\section*{Isotropic equivalent of a uniaxial substrate: microstrip on c-plane sapphire}

\subsection*{Statement}

A laterally unbounded substrate fills $0<z<h$ above a ground plane at $z=0$, with vacuum at $z>h$. It is homogeneous, lossless and nonmagnetic, and its relative permittivity tensor is $\mathrm{diag}(\varepsilon_x,\varepsilon_x,\varepsilon_z)$ with positive entries. For c-plane sapphire, $z$ is the crystal $c$ axis. Perfect conductors, uniform along $y$, lie on or above the surface. The treatment is quasi-static: the transverse electric field is electrostatic, and a line is described by its capacitance and inductance per unit length. Units are SI, and $c_0$ is the speed of light in vacuum.

Under these premises the capacitance matrix of the conductors and the potential above the surface are exactly those obtained with an isotropic substrate of permittivity and thickness
\begin{equation}
\varepsilon_{\mathrm{eq}}=\sqrt{\varepsilon_x\varepsilon_z},\qquad
h_{\mathrm{eq}}=nh,\qquad n=\sqrt{\varepsilon_x/\varepsilon_z}.
\label{eq:rule}
\end{equation}
The conductors keep their shapes and their positions relative to the surface.

The replacement is electrostatic, and the inductance belongs to the true thickness $h$. For a single strip, let $C$ be the capacitance per unit length and $C_{\mathrm v}(H)$ its value when the substrate is replaced by a vacuum gap of thickness $H$. The inductance, effective permittivity and characteristic impedance are
\begin{equation}
L=\frac{1}{c_0^2\,C_{\mathrm v}(h)},\qquad
\varepsilon_{\mathrm{eff}}=\frac{C}{C_{\mathrm v}(h)},\qquad
Z=\frac{1}{c_0\sqrt{C\,C_{\mathrm v}(h)}}.
\label{eq:line}
\end{equation}

\subsection*{Smallest model: one lateral mode}

Place on the surface the charge density $\sigma_k\cos kx$ with $k>0$. The potential obeys Laplace's equation in the vacuum, and in the substrate $\nabla\cdot\mathbf D=0$ gives
\begin{equation}
\varepsilon_x\,\partial_x^2\phi+\varepsilon_z\,\partial_z^2\phi=0 .
\end{equation}
The solution that vanishes on the ground plane, is continuous at $z=h$ and decays as $z\to\infty$ is
\begin{equation}
\phi=V_k\cos kx\times
\begin{cases}
\sinh(nkz)/\sinh(nkh), & 0\le z\le h,\\
e^{-k(z-h)}, & z\ge h.
\end{cases}
\label{eq:mode}
\end{equation}
The surface charge equals the jump of $D_z$, which is $-\varepsilon_0\partial_z\phi$ above the surface and $-\varepsilon_0\varepsilon_z\partial_z\phi$ below it. The surface response is therefore
\begin{equation}
Y(k)\equiv\frac{\sigma_k}{V_k}
=\varepsilon_0k\left[1+\varepsilon_z n\coth(nkh)\right]
=\varepsilon_0k\left[1+\varepsilon_{\mathrm{eq}}\coth(kh_{\mathrm{eq}})\right].
\label{eq:Y}
\end{equation}
An isotropic slab of permittivity $\varepsilon'$ and thickness $h'$ is the case $n=1$, with response $\varepsilon_0k[1+\varepsilon'\coth kh']$. The last form of \eqref{eq:Y} is thus the response of the slab \eqref{eq:rule}, with parameters that do not depend on $k$.

The choice is unique. The long-wave and short-wave limits of \eqref{eq:Y} are
\begin{equation}
\lim_{k\to0}Y=\frac{\varepsilon_0\varepsilon_z}{h},\qquad
\lim_{k\to\infty}\frac{Y}{k}=\varepsilon_0\left(1+\sqrt{\varepsilon_x\varepsilon_z}\right).
\end{equation}
An isotropic slab that matches at all $k$ needs $\varepsilon'=\sqrt{\varepsilon_x\varepsilon_z}$ by the second limit and $\varepsilon'/h'=\varepsilon_z/h$ by the first. These two conditions give \eqref{eq:rule}.

\subsection*{Numbers for the mode}

Take $h=250\,\mu$m and $\varepsilon_z=11.614$, the compiled static value for corundum parallel to $c$ (listed by Stokey 2021). The in-plane value $\varepsilon_x=9.4$ is assumed, so all results below belong to this model substrate. Equation \eqref{eq:rule} gives
\begin{equation}
n=0.8996,\qquad
\varepsilon_{\mathrm{eq}}=10.45,\qquad
h_{\mathrm{eq}}=224.9\,\mu\mathrm{m}.
\end{equation}
The table lists $Y/(\varepsilon_0k)$ for the uniaxial slab and for three isotropic slabs $(\varepsilon',h')$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$kh$ & uniaxial & $(\varepsilon_{\mathrm{eq}},h_{\mathrm{eq}})$ & $(\varepsilon_z,h)$ & $(\varepsilon_{\mathrm{eq}},h)$\\
\hline
0.1 & 117.5 & 117.5 & 117.5 & 105.8\\
1 & 15.59 & 15.59 & 16.25 & 14.72\\
10 & 11.45 & 11.45 & 12.61 & 11.45\\
\hline
\end{tabular}
\end{center}

The slab $(\varepsilon_z,h)$ has the correct long-wave limit, but in the short-wave limit its substrate term is too large by the factor $1/n=1.112$. The slab $(\varepsilon_{\mathrm{eq}},h)$ has the correct short-wave limit, but in the long-wave limit its response is $n$ times the correct one. Matching both limits requires changing both parameters.

Over which range of $kh$ does each isotropic slab reproduce the uniaxial response? The plot shows the response of each slab divided by that of the uniaxial one, for $\varepsilon_x=9.4$ and $\varepsilon_z=11.614$. The ratio is 1 at every $kh$ for $(\varepsilon_{\mathrm{eq}},h_{\mathrm{eq}})$, whereas for $(\varepsilon_z,h)$ it rises from 1 to $(1+\varepsilon_z)/(1+\varepsilon_{\mathrm{eq}})=1.102$ and for $(\varepsilon_{\mathrm{eq}},h)$ from $n=0.8996$ to 1, so both of these slabs miss the response near $kh=1$.

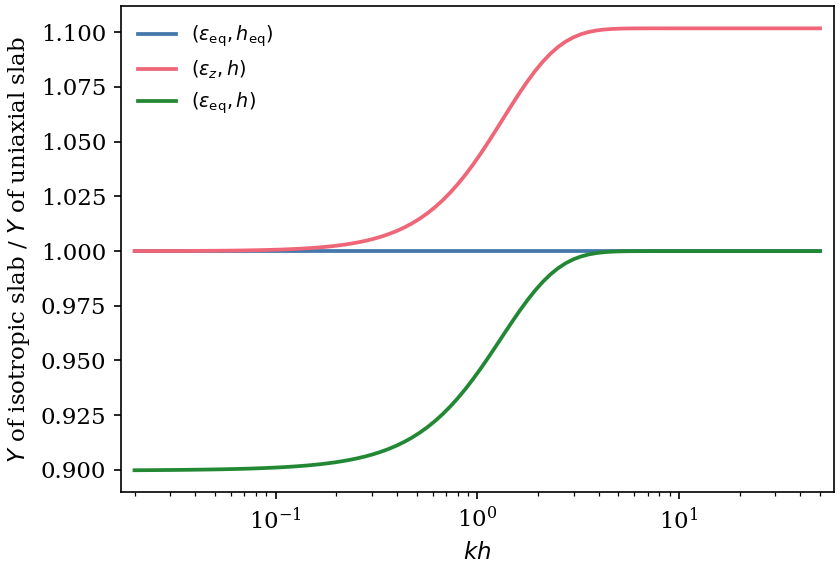

\subsection*{General proof}

Define $z'=nz$ in the substrate and $z'=z-h+h_{\mathrm{eq}}$ above it. This map stretches the substrate to the thickness $h_{\mathrm{eq}}$ and shifts the vacuum region rigidly with its conductors. For any potential $\phi$, the field energy in the vacuum is unchanged. In the substrate $dz=dz'/n$ and $\partial_z=n\,\partial_{z'}$. Since $\varepsilon_x/n=\varepsilon_zn=\varepsilon_{\mathrm{eq}}$, the substrate energy per unit length becomes
\begin{equation}
\begin{split}
&\frac{\varepsilon_0}{2}\int dx\int_0^{h}dz\,
\left[\varepsilon_x(\partial_x\phi)^2+\varepsilon_z(\partial_z\phi)^2\right]\\
&\qquad=\frac{\varepsilon_0\varepsilon_{\mathrm{eq}}}{2}\int dx\int_0^{h_{\mathrm{eq}}}dz'\,
\left[(\partial_x\phi)^2+(\partial_{z'}\phi)^2\right].
\end{split}
\end{equation}
The map pairs the continuous potentials of the two structures one to one, preserving the conductor voltages $V_i$ and the total energy. By Dirichlet's principle the electrostatic potential minimises this energy, and the minimum is $\tfrac12\sum_{ij}C_{ij}V_iV_j$. The minimising potentials therefore correspond, and the minima agree for every set of voltages. All $C_{ij}$ are then equal, including the mutual capacitances that couple neighbouring strips. The one-mode solution is an instance of this map: $\sinh(nkz)$ in \eqref{eq:mode} becomes the isotropic solution $\sinh(kz')$.

The magnetostatic problem contains no permittivity. The vector potential $A_y$ obeys Laplace's equation in the unstretched cross-section and is constant on each perfect conductor, as the electrostatic potential is in vacuum. Hence $LC_{\mathrm v}(h)=\mu_0\varepsilon_0$, and \eqref{eq:line} follows from $\varepsilon_{\mathrm{eff}}=c_0^2LC$ and $Z=\sqrt{L/C}$.

If the replacement structure is instead treated as a complete line, its parameters $\varepsilon_{\mathrm{eff}}'$ and $Z'$ contain $C_{\mathrm v}(h_{\mathrm{eq}})$ in place of $C_{\mathrm v}(h)$. They convert to the true ones by
\begin{equation}
\varepsilon_{\mathrm{eff}}=r\,\varepsilon_{\mathrm{eff}}',\qquad
Z=\sqrt r\,Z',\qquad
r=\frac{C_{\mathrm v}(h_{\mathrm{eq}})}{C_{\mathrm v}(h)}.
\label{eq:convert}
\end{equation}

\subsection*{Microstrip with one basis function}

Represent the charge $\lambda$ per unit length on a strip of width $w$ and zero thickness by one basis function, the uniform density $\lambda/w$. Its Fourier transform is $\lambda\sin u/u$ with $u=kw/2$. Write its energy per unit length as $\lambda^2/(2C_1)$. By Thomson's theorem the equilibrium distribution has the least energy at fixed charge, so $C_1\le C$. Parseval's theorem and \eqref{eq:Y} give
\begin{equation}
\frac1{C_1}=\frac1\pi\int_0^\infty\frac{\sin^2u}{u^2}\,\frac{dk}{Y(k)}
=\frac1{\pi\varepsilon_0}\int_0^\infty\frac{\sin^2u}{u^3}\,
\frac{du}{1+\varepsilon_{\mathrm{eq}}\coth su},
\label{eq:C1}
\end{equation}
where $s=2h_{\mathrm{eq}}/w$. The substrate enters through $\varepsilon_{\mathrm{eq}}$ and $h_{\mathrm{eq}}$ alone, so $C_1$ obeys the same equivalence as $C$.

With $K=(\varepsilon_{\mathrm{eq}}-1)/(\varepsilon_{\mathrm{eq}}+1)$, for which $|K|<1$, summing two geometric series verifies
\begin{equation}
\frac1{1+\varepsilon_{\mathrm{eq}}\coth su}
=\frac{1+K}{1+\varepsilon_{\mathrm{eq}}}\sum_{m=1}^\infty(-K)^{m-1}\left(1-e^{-2msu}\right).
\end{equation}
Each term is integrated by inserting $\sin^2u/u^2=2\int_0^1(1-t)\cos(2ut)\,dt$ and doing the $u$ integral first:
\begin{equation}
\begin{split}
G(s)&\equiv\int_0^\infty\frac{\sin^2u}{u^3}\left(1-e^{-2su}\right)du
=\int_0^1(1-t)\ln\left(1+\frac{s^2}{t^2}\right)dt\\
&=2s\arctan\frac1s+\frac12\ln(1+s^2)-\frac{s^2}{2}\ln\left(1+\frac1{s^2}\right).
\end{split}
\end{equation}
The capacitance and its vacuum counterpart, for which $K=0$, are
\begin{equation}
\frac1{C_1}=\frac{1+K}{\pi\varepsilon_0(1+\varepsilon_{\mathrm{eq}})}
\sum_{m=1}^\infty(-K)^{m-1}G(ms),\qquad
C_{\mathrm v1}(H)=\frac{2\pi\varepsilon_0}{G(2H/w)}.
\label{eq:series}
\end{equation}
For a wide strip $G(s)/s\to\pi$, and $C_1$ approaches the parallel-plate value $\varepsilon_0\varepsilon_{\mathrm{eq}}w/h_{\mathrm{eq}}=\varepsilon_0\varepsilon_zw/h$.

For $w=250\,\mu$m on the model substrate, quadrature of \eqref{eq:C1} with the uniaxial form of $Y$ gives $C_1=184.2$ pF/m. The series \eqref{eq:series} for the isotropic replacement gives the same value, 184.2 pF/m. The vacuum capacitances are $C_{\mathrm v1}(h)=25.14$ pF/m and $C_{\mathrm v1}(h_{\mathrm{eq}})=26.34$ pF/m. With these one-function capacitances, \eqref{eq:line} yields
\begin{equation}
L=443\ \mathrm{nH/m},\qquad
\varepsilon_{\mathrm{eff}}=7.33,\qquad
Z=49.0\ \Omega .
\end{equation}
Both capacitances in $Z$ are lower bounds, so this impedance is an upper bound for a perfectly conducting strip on the model substrate.

Treating the replacement as a complete line would give $\varepsilon_{\mathrm{eff}}'=6.99$ and $Z'=47.9\ \Omega$. Both are smaller than the one-function values above, because $h_{\mathrm{eq}}<h$ lowers the inductance. Equation \eqref{eq:convert} with $r=1.048$ restores those values.